# Landau levels at the direct gap of Ge: where Δn = 0 applies

## Premises

The field $B$ and the light both point along $z$. Coulomb attraction and the split-off band are left out, the conduction band is parabolic, and the momentum matrix element between Bloch functions is constant. The electron charge is $-e$, $\omega_0=eB/m_0$, $l^2=\hbar/eB$, $\mathbf k=-i\nabla+e\mathbf A/\hbar$ and $a=l(k_x-ik_y)/\sqrt2$. Hence $[a,a^\dagger]=1$, with oscillator states $u_n$.

**Simple bands.** For two nondegenerate parabolic bands of reduced mass $\mu$, the pair density without field is $(k^2/2\pi^2)\,dk/dE$. In the field, each $n$ contributes $(1/2\pi l^2)(1/\pi)\,dk_z/dE$. The envelope overlap enforces $\Delta n=0$. If $\alpha(0)=A\sqrt{\hbar\omega-E_g}$ for one spin pair, then

$$\alpha(B)=A\,\frac{\hbar\omega_r}{2}\sum_{E_n<\hbar\omega}\frac{1}{\sqrt{\hbar\omega-E_n}},\qquad E_n=E_g+\left(n+\tfrac12\right)\hbar\omega_r+\Delta_s,$$

where $\omega_r=eB/\mu$ and $\Delta_s$ is the Zeeman energy of the pair.

**Valence band of the model.** Hole energy is counted downwards from the band top. With $J=3/2$, Luttinger parameters $\gamma_1,\gamma,\kappa$ in the spherical approximation, and $\{PQ\}=(PQ+QP)/2$,

$$H=\frac{\hbar^2}{2m_0}\Big[\left(\gamma_1+\tfrac52\gamma\right)k^2-2\gamma\sum_{ij}\{k_ik_j\}\{J_iJ_j\}\Big]+\kappa\hbar\omega_0J_z .$$

The assumed parameters are $\gamma_1=13$, $\gamma=5$, $\kappa=3.5$ and a conduction mass $m_c=0.04\,m_0$.

We follow the transition from $m=3/2$ to the spin-up conduction band ($m=1/2$), called $\sigma^-$ here. Line positions are offsets $X=\hbar\omega-E_g-\tfrac12g_c\mu_BB$, where $g_c$ is the conduction g factor. The direct gap of Ge is 0.8 eV at room temperature (compiled value, Waroquiers 2013). It shifts all lines together and drops out of the error.

## Wrong attempt

> **This attempt is wrong.**
>
> 1. At $B=0$ the heavy-hole energy is $(\gamma_1-2\gamma)\hbar^2k^2/2m_0$.
> 2. Treat it as a simple band, so that $u_n|3/2\rangle$ is a level with energy $\varepsilon_n=\hbar\omega_0\left[(\gamma_1-2\gamma)(n+\tfrac12)+\tfrac32\kappa\right]$.
> 3. Apply $\Delta n=0$ between levels. Each $n$ gives one $\sigma^-$ line at
>
> $$X_n=\hbar\omega_0\left[\left(\frac{m_0}{m_c}+\gamma_1-2\gamma\right)\left(n+\tfrac12\right)+\tfrac32\kappa\right].$$
>
> At 4 T the first line lies at $X_0=8.9$ meV.

## The symptom

The energy of an eigenstate equals its expectation value. At $k_z=0$, however,

$$\langle u_n,\tfrac32|H|u_n,\tfrac32\rangle=\hbar\omega_0\left[(\gamma_1+\gamma)\left(n+\tfrac12\right)+\tfrac32\kappa\right].$$

This exceeds $\varepsilon_n$ by $3\gamma(n+\tfrac12)\hbar\omega_0$, which is 3.5 meV for $n=0$. The supposed level is therefore not an eigenstate with the stated energy.

## The faulty line

Line 2 is at fault. The heavy mass belongs to angular momentum $\pm3/2$ **along $\mathbf k$**, whereas the attempt fixes $m=3/2$ **along $B$**. For $k_z=0$ these axes are perpendicular. The Hamiltonian then contains $k_-^2J_+^2$ and its adjoint, with $k_-=k_x-ik_y$ and $J_+=J_x+iJ_y$. These terms change $n$ and $m$ together, so a valence level with an $m=3/2$ component has no single orbital index to which line 3 could apply.

## Mended derivation

The operator $a^2$ takes $u_{N+2}$ to $u_N$, while $J_+^2$ takes $m=-1/2$ to $m=3/2$. The pair $u_N|3/2\rangle$, $u_{N+2}|-1/2\rangle$ is thus closed under $H$ at $k_z=0$:

$$\frac{H_N}{\hbar\omega_0}=\begin{pmatrix}(\gamma_1+\gamma)(N+\frac12)+\frac32\kappa&-\gamma\sqrt{3(N+1)(N+2)}\\-\gamma\sqrt{3(N+1)(N+2)}&(\gamma_1-\gamma)(N+\frac52)-\frac12\kappa\end{pmatrix}.$$

Half the difference of the diagonal elements is $\delta_N=-\gamma_1+\gamma(N+\tfrac32)+\kappa$. With $R_N=\sqrt{\delta_N^2+3\gamma^2(N+1)(N+2)}$, the eigenvalues and their $m=3/2$ weights are

$$\frac{\varepsilon_N^\pm}{\hbar\omega_0}=\gamma_1\left(N+\tfrac32\right)-\gamma+\tfrac12\kappa\pm R_N,\qquad w_N^\pm=\tfrac12\left(1\pm\frac{\delta_N}{R_N}\right).$$

The envelope overlap still conserves the orbital index, but **component by component**. The $m=3/2$ component reaches conduction level $n_c=N$ in $\sigma^-$. The $m=-1/2$ component of the same valence level reaches $n_c=N+2$ in the opposite circular polarisation. Each $n_c=N$ therefore gives two $\sigma^-$ lines, with relative strengths $w_N^\pm$:

$$X_N^\pm=\hbar\omega_0\frac{m_0}{m_c}\left(N+\tfrac12\right)+\varepsilon_N^\pm .$$

Two checks follow:

- The mean $w_N^+\varepsilon_N^++w_N^-\varepsilon_N^-$ equals the expectation value that exposed the slip.
- For $N\to\infty$, $\varepsilon_N^-/(N\hbar\omega_0)\to\gamma_1-2\gamma$, so the heavy-hole slope returns in this limit.

## Size of the error at 4 T

These are results of the model with the assumed parameters. Offsets are in meV.

| $N$ | Attempt $X_N$ | Mended $X_N^-$ | Mended $X_N^+$ | $X_N-X_N^-$ |
|---|---|---|---|---|
| 0 | 8.9 | 7.6 | 19.1 | 1.3 |
| 1 | 21.9 | 21.0 | 40.8 | 0.9 |

For $N=0$ the attempt gives a hole energy of 3.1 meV instead of 1.8 meV. It also puts the whole $\sigma^-$ strength into one line. In the mended result the lower line carries the fraction 0.58, and the remaining 0.42 lies 11.5 meV higher.

The plot below shows the $\sigma^-$ lines for $N=0$ and $N=1$ at 4 T, each drawn as a Gaussian that falls to $1/e$ at 2 meV from its centre, a width chosen only for display. Peak heights give the relative strengths, with each line of the attempt set to 1. Each single line of the attempt is replaced by two weaker ones, one slightly below it and one far above; the lower is the stronger for $N=0$, the upper for $N=1$.

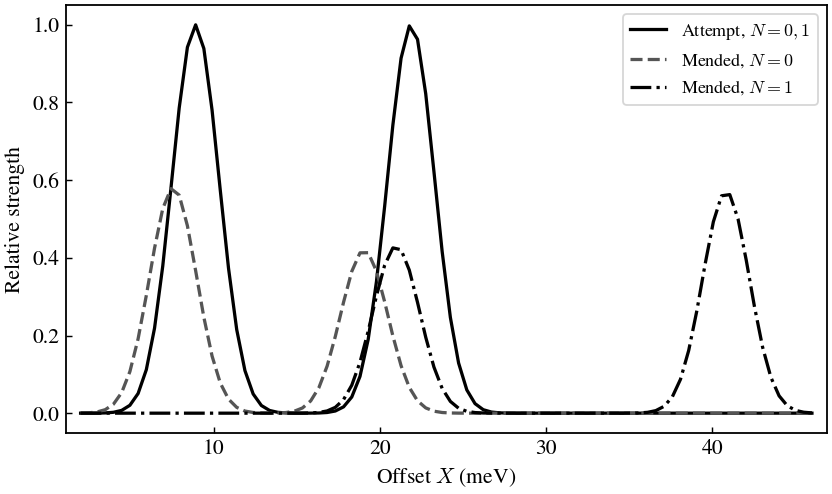

